Dear colleague,

Your fin lies between two metal gates whose work function changes from grain to grain, and the space between the gates filters both patterns before they reach the middle of the fin. The problem below turns gate separation and grain size into a root-mean-square (rms) potential at the midplane.

\section*{Problem}

A silicon fin at 300 K lies between two parallel TiN gates with an effective separation $T=10\,\mathrm{nm}$. The gates are modelled as unbounded equipotential-by-grain planes at $z=-T/2$ and $z=+T/2$. The whole gap has one permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, for which we take the static dielectric constant of silicon, $\varepsilon_r=11.7$ (compiled value, Ioffe Institute).

Each gate is tiled by square grains of side $a=5\,\mathrm{nm}$, with edges along $x$ and $y$. The origin of the tiling is uniformly random within one cell. Each grain independently takes one of two work functions, which are assumed to differ by $\Delta W=0.2\,\mathrm{eV}$. The higher one has an assumed probability $p=0.6$. The two gates have independent origins and independent grains.

The fixed charge in the fin is the same in every sample. Weak inversion is specified by an assumed ceiling on the electron density, $n\le n_{\max}=10^{16}\,\mathrm{cm^{-3}}$ everywhere in the gap.

\begin{enumerate}
\item[(a)] Derive the spectrum of the midplane potential from the spectra of the two gate patterns, leaving out the electron charge.
\item[(b)] By what factor is the spectrum reduced for a harmonic of period $2a$ along $x$?
\item[(c)] Find the rms midplane potential and a closed upper bound for it.
\item[(d)] How much can the electrons change this rms value?
\item[(e)] Find a grain size that guarantees a gate-induced rms potential of at most 15 mV at the same separation.
\end{enumerate}

\section*{Solution}

\subsection*{(a) From the gates to the midplane}

Let $q>0$ be the elementary charge. At fixed gate bias, a local rise $\delta W$ of the work function lowers the potential at the gate plane by $\delta W/q$. The pattern on gate $j$ is therefore $V_j(\mathbf r)=-\delta W_j(\mathbf r)/q$, where $\delta W_j$ is the deviation from the mean and $\mathbf r=(x,y)$. I use the convention
\begin{equation}
V_j(\mathbf k)=\int d^2r\,V_j(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r},
\qquad
\langle V_i(\mathbf k)V_j^*(\mathbf k')\rangle
=(2\pi)^2\delta^2(\mathbf k-\mathbf k')\,\delta_{ij}\,S_j(\mathbf k).
\label{eq:convention}
\end{equation}
The factor $\delta_{ij}$ expresses the independence of the gates. A spectrum has the unit $\mathrm{V^2\,m^2}$, and its integral over $d^2k/(2\pi)^2$ is the variance in $\mathrm{V^2}$.

Without electron charge, Poisson's equation is linear with a source that is the same in every sample. Subtracting the mean solution removes the fixed charge and the mean gate potentials. The deviation $\phi$ then obeys Laplace's equation, in which the uniform permittivity cancels. For each wavevector, with $k=|\mathbf k|$,
\begin{equation}
\frac{d^2\phi}{dz^2}=k^2\phi,\qquad
\phi(-T/2)=V_1,\qquad \phi(T/2)=V_2 .
\end{equation}
The solution is
\begin{equation}
\phi(\mathbf k,z)=\frac{V_1(\mathbf k)\sinh[k(T/2-z)]+V_2(\mathbf k)\sinh[k(T/2+z)]}{\sinh(kT)} .
\end{equation}
At $z=0$ both hyperbolic sines in the numerator equal $\sinh(kT/2)$. Since $\sinh(kT)=2\sinh(kT/2)\cosh(kT/2)$,
\begin{equation}
\phi(\mathbf k,0)=\frac{V_1(\mathbf k)+V_2(\mathbf k)}{2\cosh(kT/2)} .
\label{eq:amplitude}
\end{equation}
When this is multiplied by its conjugate and averaged, the cross terms vanish by Eq.~(\ref{eq:convention}), and
\begin{equation}
S_m(\mathbf k)=\frac{S_1(\mathbf k)+S_2(\mathbf k)}{4\cosh^2(kT/2)} .
\label{eq:main}
\end{equation}

The two factors have separate origins. The 4 comes from averaging two gate potentials, while the hyperbolic cosine comes from the decay of a lateral harmonic on its way into the gap.

\subsection*{(b) One harmonic}

Your two gates have the same statistics, so $S_1=S_2=S$ and $S_m/S=1/[2\cosh^2(kT/2)]$. A period $2a$ means $k=\pi/a$, hence
\begin{equation}
\frac{S_m}{S}=\frac{1}{2\cosh^2(\pi T/2a)}
=\frac{1}{2\cosh^2\!\left[\pi\,(10\,\mathrm{nm})/(2\times 5\,\mathrm{nm})\right]}
=0.372\,\% .
\end{equation}
For $k\to0$ the same ratio is $1/2$. The long waves are reduced by averaging over the two gates alone, and the grain-scale waves are reduced by the gap as well.

\subsection*{(c) The rms midplane potential}

First we need the variance on one gate. The higher work function lies $(1-p)\Delta W$ above the mean and the lower one $p\,\Delta W$ below it. Weighting the squares with $p$ and $1-p$ gives
\begin{equation}
\sigma_g=\sqrt{p(1-p)}\,\frac{\Delta W}{q}
=\sqrt{0.6\times 0.4}\;\frac{0.2\,\mathrm{eV}}{q}
=98.0\,\mathrm{mV}.
\end{equation}

Next comes the spectrum. Two points on a gate are correlated if they share a grain, and otherwise their deviations are independent with zero mean. With a random origin, two points a distance $|x|\le a$ apart along $x$ have no grain edge between them with probability $1-|x|/a$. The same holds along $y$, independently. The covariance is therefore
\begin{equation}
C(x,y)=\sigma_g^2\left(1-\frac{|x|}{a}\right)\left(1-\frac{|y|}{a}\right),
\qquad |x|,|y|\le a,
\end{equation}
and zero elsewhere. Each factor transforms as
\begin{equation}
\int_{-a}^{a}\left(1-\frac{|x|}{a}\right)e^{-ik_xx}\,dx
=a\,s^2\!\left(\frac{k_xa}{2}\right),
\qquad s(u)=\frac{\sin u}{u},\quad s(0)=1,
\end{equation}
so that
\begin{equation}
S(\mathbf k)=\sigma_g^2a^2\,s^2\!\left(\frac{k_xa}{2}\right)s^2\!\left(\frac{k_ya}{2}\right).
\label{eq:grains}
\end{equation}

We insert this into Eq.~(\ref{eq:main}) and integrate over $d^2k/(2\pi)^2$. Put $\eta=a/T$ and $\mathbf k=(2\rho/T)(\cos\theta,\sin\theta)$. The area element becomes $d^2k=(4/T^2)\rho\,d\rho\,d\theta$, and the four quadrants contribute equally. The midplane variance is $\sigma_m^2=\sigma_g^2F(\eta)$, with
\begin{equation}
F(\eta)=\frac{2\eta^2}{\pi^2}\int_0^\infty\!\frac{\rho\,d\rho}{\cosh^2\rho}
\int_0^{\pi/2}\!s^2(\eta\rho\cos\theta)\,s^2(\eta\rho\sin\theta)\,d\theta .
\label{eq:F}
\end{equation}

For your fin, $\eta=(5\,\mathrm{nm})/(10\,\mathrm{nm})=0.50$. I evaluated the integral numerically up to $\rho=12$. Because $s^2\le1$ and $\cosh^{-2}\rho\le4e^{-2\rho}$, the omitted part of $F$ is at most $(\eta^2/\pi)\,25\,e^{-24}$, which is less than a millionth of $F$. The result is $F=0.0476$, and
\begin{equation}
\sigma_m=\sigma_g\sqrt{F}
=(98.0\,\mathrm{mV})\sqrt{0.0476}
=21.4\,\mathrm{mV}.
\label{eq:rms}
\end{equation}
This rests on the assumed work-function step and probability, so it is a property of the model gate.

For a bound that needs no numerical integration, replace both factors $s^2$ in Eq.~(\ref{eq:F}) by 1. The angle then gives $\pi/2$, and
\begin{equation}
\int_0^\infty\frac{\rho\,d\rho}{\cosh^2\rho}
=\Big[\rho\tanh\rho-\ln\cosh\rho\Big]_0^\infty=\ln2 .
\end{equation}
It follows that
\begin{equation}
\sigma_m\le\sigma_g\,\frac{a}{T}\sqrt{\frac{\ln2}{\pi}}
=23.0\,\mathrm{mV}.
\label{eq:bound}
\end{equation}
The bound is proportional to the grain side and inversely proportional to the gate separation.

\subsection*{(d) The electrons}

Let $\psi$ be the potential added by the electrons. It satisfies $\varepsilon\nabla^2\psi=qn$ and vanishes on both gates. Compare it with the parabola for a gap filled uniformly to the ceiling,
\begin{equation}
\psi_p(z)=-\frac{qn_{\max}}{2\varepsilon}\left(\frac{T^2}{4}-z^2\right),
\qquad \varepsilon\frac{d^2\psi_p}{dz^2}=qn_{\max}.
\end{equation}
Since $0\le n\le n_{\max}$, the maximum principle for bounded potentials in the slab gives $\psi_p\le\psi\le0$. At the midplane, $\psi$ is thus confined to an interval of width
\begin{equation}
\psi_0=\frac{qn_{\max}T^2}{8\varepsilon_r\varepsilon_0}
=\frac{q\,(10^{16}\,\mathrm{cm^{-3}})(10\,\mathrm{nm})^2}{8\times 11.7\,\varepsilon_0}
=0.193\,\mathrm{mV}.
\end{equation}
A quantity confined to an interval has a standard deviation of at most half its width. By the triangle inequality for standard deviations, the electrons change the rms value in Eq.~(\ref{eq:rms}) by at most $\psi_0/2=0.0967\,\mathrm{mV}$. This holds even though the electron density itself depends on the potential.

\subsection*{(e) A grain size with a guarantee}

Let $\sigma_{\rm lim}=15\,\mathrm{mV}$. Requiring the right side of Eq.~(\ref{eq:bound}) not to exceed this limit gives the sufficient condition
\begin{equation}
a\le T\,\frac{\sigma_{\rm lim}}{\sigma_g}\sqrt{\frac{\pi}{\ln2}}
=(10\,\mathrm{nm})\,
\frac{15\,\mathrm{mV}}{98.0\,\mathrm{mV}}
\sqrt{\frac{\pi}{\ln2}}
=3.26\,\mathrm{nm}.
\end{equation}
At this grain side, the full integral in Eq.~(\ref{eq:F}) gives an rms value of 14.5 mV. Adding the largest possible change from the electrons still leaves it below the limit.

How much does the closed bound overstate the gate-induced rms potential as the grains grow? The plot shows the bound and the full integral against the grain side $a$, with $T=10\,\mathrm{nm}$ and $\sigma_g=98.0\,\mathrm{mV}$ held fixed. The two nearly coincide for small grains and separate as $a$ increases, so the full result reaches the limit at a slightly larger grain side than the guaranteed one.

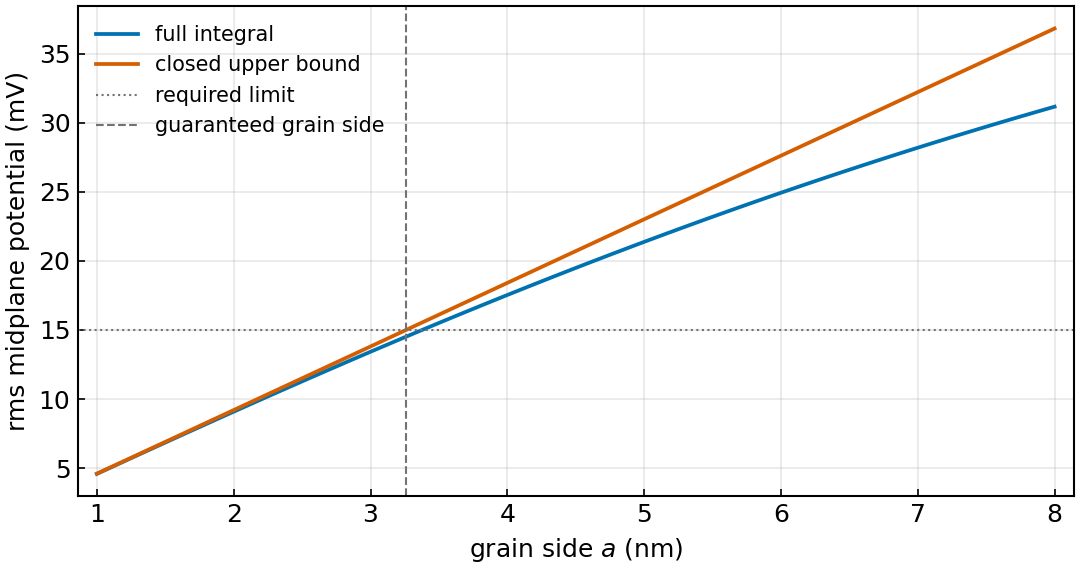

\subsection*{What to check on your gates}

The independence of the two patterns enters the answer directly. If both gates carried the same pattern, $V_1=V_2$, Eq.~(\ref{eq:amplitude}) would give $S_m=S/\cosh^2(kT/2)$, twice the value for independent gates at every wavevector. The gate-induced rms potential of your fin would then rise by $\sqrt2$, from 21.4 mV to 30.2 mV. A measured correlation between opposite gates therefore belongs in the calculation alongside the grain size.

With best wishes,

Your colleague in theory